Appendix. Noise factor of a passive lossy two-port at a uniform temperature

Conventions. Noise densities are one-sided, in watts per hertz of positive frequency f. Time dependence is e^(jωt). A star marks the complex conjugate and † the conjugate transpose. The two-port is linear and time-invariant, has no supply of energy and generates thermal noise alone. T is its physical temperature, Ts the temperature of the source, and T0 = 290 K the standard source temperature in the definition of the noise factor. The thermal density is

P(T) = hf / (exp(hf/kT) − 1),

which omits the zero-point term. Nyquist's theorem is used in this form: a one-port of impedance Z = R + jX with R > 0, in thermal equilibrium at T, has the open-circuit noise-voltage density 4R P(T).

Problem 1. Available noise power of a one-port

(a) Find the largest noise power density that a one-port at temperature T can deliver to a load, counting the noise of the one-port alone. (b) Show that kT exceeds P(T) by less than the fraction hf/(2kT) of kT, and evaluate this bound at 900 MHz and T0.

Solution. (a) A load RL + jXL with RL > 0 receives the density

4R P(T) RL / [(R + RL)² + (X + XL)²].

The choice XL = −X removes the second square. For the remaining factor,

1/(4R) − RL/(R + RL)² = (R − RL)² / [4R (R + RL)²] ≥ 0,

so the largest value is reached at RL = R. The delivered density is then 4R P(T)/(4R) = P(T). This is the available noise density. It contains neither R nor X, so all one-ports in equilibrium at the same temperature share it.

(b) Put x = hf/(kT), so that P(T)/(kT) = x/(eˣ − 1). Since eˣ > 1 + x for x > 0, this ratio is below 1. It can also be written as

x/(eˣ − 1) = (x/2) coth(x/2) − x/2.

Because tanh y < y for y > 0, the product y coth y exceeds 1, and the ratio exceeds 1 − x/2. Hence

1 − hf/(2kT) < P(T)/(kT) < 1.

At 900 MHz and T0 the bound hf/(2kT0) is 7.45 × 10⁻⁵, and kT0 is 4.00 × 10⁻²¹ W/Hz. The replacement P(T) → kT is the Rayleigh–Jeans form. 

Problem 2. A resistive two-port, resistor by resistor

A source of resistance Rs at temperature Ts feeds a two-port made of a series resistor Ra followed by a shunt resistor Rb across the output. Both resistors are at T. (a) Find the available gain GA, the ratio of the power available at the output to the power available from the source. (b) Add up the noise of the resistors and express the available output noise through GA.

Solution. (a) With the output open, a source voltage V gives the output voltage aV, where

a = Rb/(Rs + Ra + Rb).

The output resistance is that of Rb in parallel with Rs + Ra:

Ro = Rb (Rs + Ra)/(Rs + Ra + Rb).

The available powers for an rms voltage V are V²/(4Rs) at the source and a²V²/(4Ro) at the output. Their ratio is

GA = a² Rs/Ro = Rs Rb / [(Rs + Ra)(Rs + Ra + Rb)].

(b) The noise voltages of Rs and Ra lie in the same series branch, so both reach the output with the factor a. The noise voltage of Rb reaches it with the factor

b = (Rs + Ra)/(Rs + Ra + Rb).

The three voltages are uncorrelated, so their densities add. Division by 4Ro gives the available output density

N = [a² Rs P(Ts) + (a² Ra + b² Rb) P(T)] / Ro.

The factors obey

a² (Rs + Ra) + b² Rb = Rb (Rs + Ra)(Rb + Rs + Ra)/(Rs + Ra + Rb)² = Ro.

Therefore (a² Ra + b² Rb)/Ro = 1 − a² Rs/Ro = 1 − GA, and

N = GA P(Ts) + (1 − GA) P(T).

For three equal resistances GA = 1/6. Resistor Ra then contributes P(T)/6 and Rb contributes 2P(T)/3, which together make 5P(T)/6 = (1 − GA) P(T). The individual resistances have dropped out of N, apart from their effect on GA.

Problem 3. The same law from equilibrium

Let the two-port be any network that meets the conventions, at uniform temperature T. The source impedance Zs has a positive real part, the output impedance has a positive real part, and GA > 0. The noise of the source is uncorrelated with that of the two-port, and the internal noise depends on T but not on Ts. Find the available output noise and the effective input noise temperature Te.

Solution. By linearity and the absence of correlation, the available output density has two parts:

N = GA P(Ts) + Na.

Here Na is the density generated inside the two-port. It does not depend on Ts, so one value of Ts is enough to determine it.

Choose Ts = T. The source and the two-port together, seen from the output terminals, then form a one-port in equilibrium at T. Problem 1 gives its available density as P(T), whatever it contains. Thus

P(T) = GA P(T) + Na,  so  Na = (1 − GA) P(T).

Since Na cannot be negative and P(T) is positive, GA ≤ 1. The available loss L = 1/GA therefore satisfies L ≥ 1.

The effective input noise temperature is defined by an added input density kTe that produces Na at the output of a noiseless two-port with the same gain:

kTe = Na/GA = (L − 1) P(T).

In the Rayleigh–Jeans form this becomes

Te = (L − 1) T.

The argument does not ask by which mechanism the power is lost. It asks that every part of the network that absorbs power be at T. Because GA depends on Zs, so do L and Te.

Problem 4. Available loss from scattering parameters

A source of reflection coefficient Γs with |Γs| < 1 drives port 1 of a two-port with scattering matrix S and S21 ≠ 0. All waves are normalised to one real reference resistance, and squared magnitudes are power densities. (a) Express GA through S and Γs. (b) Confirm the internal noise of Problem 3 with Bosma's theorem. It states that a linear passive network at uniform T emits thermal waves c with the correlation matrix ⟨c c†⟩ = P(T)(E − S S†), where E is the unit matrix.

Solution. (a) A source that emits the wave s into a reflectionless load delivers to a load Γl the power

|s|² (1 − |Γl|²)/|1 − Γs Γl|².

The identity

|1 − Γs Γl|² − (1 − |Γs|²)(1 − |Γl|²) = |Γs* − Γl|² ≥ 0

shows that this power is largest at Γl = Γs*, where it equals |s|²/(1 − |Γs|²). That is the available power of the source.

At port 1 the incident wave is a1 = s + Γs b1. With no wave incident on port 2, b1 = S11 a1, so a1 = s/(1 − S11 Γs), and the outgoing wave is

b2 = S21 s/(1 − S11 Γs).

Looking back into port 2 with s = 0, an incident wave a2 produces a1 = Γs S12 a2/(1 − S11 Γs). The output reflection coefficient is therefore

Γout = S22 + S12 S21 Γs/(1 − S11 Γs).

For |Γout| < 1 the output acts as a source with emitted wave b2 and reflection coefficient Γout. Its available power is |b2|²/(1 − |Γout|²), and division by the available power of the source gives

GA = |S21|² (1 − |Γs|²) / [|1 − S11 Γs|² (1 − |Γout|²)].

(b) With s = 0 and a2 = 0, the thermal waves c1 and c2 give b1 = S11 a1 + c1 and a1 = Γs b1, hence a1 = Γs c1/(1 − S11 Γs). The noise wave at the output is

b2 = u c1 + c2,  with u = S21 Γs/(1 − S11 Γs).

Write w for the row (u, 1). The density of b2 is w⟨c c†⟩w† = P(T)(w w† − wS S†w†). The two entries of wS are

u S11 + S21 = S21/(1 − S11 Γs)  and  u S12 + S22 = Γout.

Consequently

⟨|b2|²⟩/P(T) = |u|² + 1 − |S21|²/|1 − S11 Γs|² − |Γout|²
= (1 − |Γout|²) − |S21|² (1 − |Γs|²)/|1 − S11 Γs|²
= (1 − |Γout|²)(1 − GA).

Division by 1 − |Γout|² gives the available density (1 − GA) P(T), in agreement with Problem 3. Reciprocity, S12 = S21, was not used.

For Γs = 0 the loss reduces to L = (1 − |S22|²)/|S21|². The insertion loss between reference resistances is 1/|S21|². The two differ by the factor 1 − |S22|², the ratio of the power delivered to the reference resistance to the power available at the output.

Problem 5. The noise factor

The noise factor F is the total available output noise density with the source at T0, divided by the part of it that comes from the source. Find F for the two-port of Problem 3, and find all cases in which F = L.

Solution. With Ts = T0 the total density is GA P(T0) + (1 − GA) P(T), and the part from the source is GA P(T0). Hence

F = 1 + (L − 1) P(T)/P(T0).

In the Rayleigh–Jeans form,

F = 1 + (L − 1) T/T0 = 1 + Te/T0.

Subtracting L gives

F − L = (L − 1)(T/T0 − 1).

The product vanishes if L = 1 or if T = T0. A lossless two-port thus has F = L = 1 at every temperature. For L > 1 the equality F = L holds if and only if T = T0. A two-port with L > 1 has F > L if it is warmer than T0, and F < L if it is colder.

The condition for equality does not rest on the Rayleigh–Jeans form. With P(T) retained,

F − L = (L − 1)[P(T)/P(T0) − 1],

and P(T) increases strictly with T at fixed f, because exp(hf/kT) decreases. The bracket therefore has its single zero at T = T0.

Problem 6. Unequal temperatures, and an amplifier behind the loss

Use the Rayleigh–Jeans form. (a) Passive stages k = 1, …, n are cascaded. Stage k has temperature Tk and available loss Lk, taken for the source impedance that the preceding stages present. Find Te of the cascade. (b) Apply the result to two stages with L1 = L2 = 2, one at 290 K and one at 350 K, in both orders. (c) An amplifier of noise factor F2, taken for the output impedance of a passive two-port, follows that two-port. The two-port has loss L and uniform temperature T. Find the total noise factor.

Solution. (a) The power available at the output of one stage is the power available to the next, so available losses multiply. Let Λk = L1 L2 ⋯ Lk and Λ0 = 1. By Problem 3, stage k adds the density k_B(Lk − 1)Tk at its own input, where k_B is Boltzmann's constant, written with a subscript here to keep it apart from the index. Referred to the input of the cascade, this is multiplied by Λ(k−1). Since Λ(k−1)(Lk − 1) = Λk − Λ(k−1),

Te = Σ (Λk − Λ(k−1)) Tk,  summed over k = 1, …, n.

Each temperature is weighted by the growth of the cumulative loss in its stage. If all Tk equal T, the sum telescopes to (Λn − 1)T, which is the result of Problem 3 with L = Λn.

(b) The weights are 2 − 1 = 1 for the first stage and 4 − 2 = 2 for the second. With the warmer stage second, Te = 990 K. With the warmer stage first, Te = 930 K. The total loss is 4 in both orders, so total loss and the set of temperatures do not fix Te when the temperatures differ.

(c) By the definition of F2, the amplifier adds the density kT0(F2 − 1) at its input. Referred to the input of the passive two-port, this becomes L kT0(F2 − 1). Adding kTe and dividing by kT0 gives

Ftot = 1 + (L − 1) T/T0 + L(F2 − 1).

At T = T0 this is L F2. At any other temperature

Ftot − L F2 = (L − 1)(T/T0 − 1).

The departure from the product L F2 equals F − L of the passive two-port and does not contain F2.

Problem 7. A surface-acoustic-wave filter at 900 MHz

A lithium tantalate surface-acoustic-wave filter is represented at 900 MHz by a model two-port with the assumed scattering parameters

S11 = 0.3,  S22 = 0.2,  S12 = S21 = −j 0.75.

All parts that absorb power, electrical and acoustic, are at T = 350 K. (a) Check that the model is passive. (b) Find L, Te and F for a source matched to the reference resistance, Γs = 0. (c) Repeat this for a mismatched source with the assumed value Γs = −0.3. (d) Find the total noise factor when an amplifier with the assumed noise factor F2 = 1.2 at the filter's output impedance follows in case (b). (e) Find the change of F in case (b) when P(T) replaces kT.

Solution. (a) A two-port is passive if no eigenvalue of E − S S† is negative. The smaller eigenvalue here is 0.293, so the model is passive and absorbs power for every nonzero excitation.

(b) For Γs = 0, Problem 4 gives

L = (1 − |S22|²)/|S21|² = 1.707,  or 2.32 dB.

Problem 3 then gives Te = (L − 1)T = 247 K, and Problem 5 gives

F = 1 + Te/T0 = 1.853,  or 2.68 dB.

The filter is warmer than T0, and F exceeds L by 0.146. At T = T0 the same filter would have F = L.

The insertion loss 1/|S21|² is 2.50 dB. Inserted in place of L, it would give an effective temperature of 272 K. The excess over Te arises because the insertion loss uses the power delivered to the reference resistance instead of the available output power.

(c) For Γs = −0.3 the output reflection coefficient is Γout = 0.355. The formula of Problem 4 gives L = 2.029, or 3.07 dB. With this loss,

Te = 360 K  and  F = 2.242,  or 3.51 dB.

The filter and its temperature are unchanged. The noise factor has risen because the available loss belongs to the filter together with its source impedance.

The noise factor F (sloping lines) is compared with the available loss L (horizontal lines) as the filter temperature T varies, for the matched source and for Γs = −0.3, with the scattering parameters held fixed. For each source the two lines cross at T0 = 290 K, with F below L for a colder filter and above L for a warmer one. The mismatch raises L and makes F climb more steeply with T, but leaves the crossing temperature unchanged.

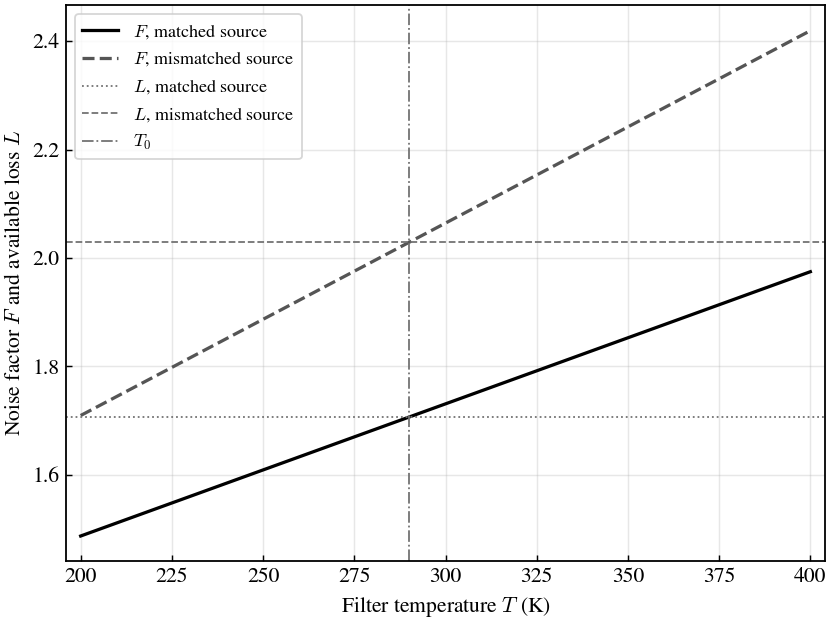

(d) With the loss of case (b), Problem 6 gives

Ftot = F + L(F2 − 1) = 2.194,  or 3.41 dB.

The product L F2 is 2.048. The difference, 0.146, is the value of F − L found in (b).

(e) With P(T) retained, F = 1 + (L − 1) P(T)/P(T0). This raises F by 1.1 × 10⁻⁵.

These values belong to the model two-port, since its scattering parameters were assumed and no material constant of lithium tantalate entered. The relations behind them,

Te = (L − 1)T  and  F = 1 + (L − 1)T/T0,

hold for a linear passive two-port with thermal noise at one uniform temperature, in the Rayleigh–Jeans form, with L the available loss for the source impedance in use.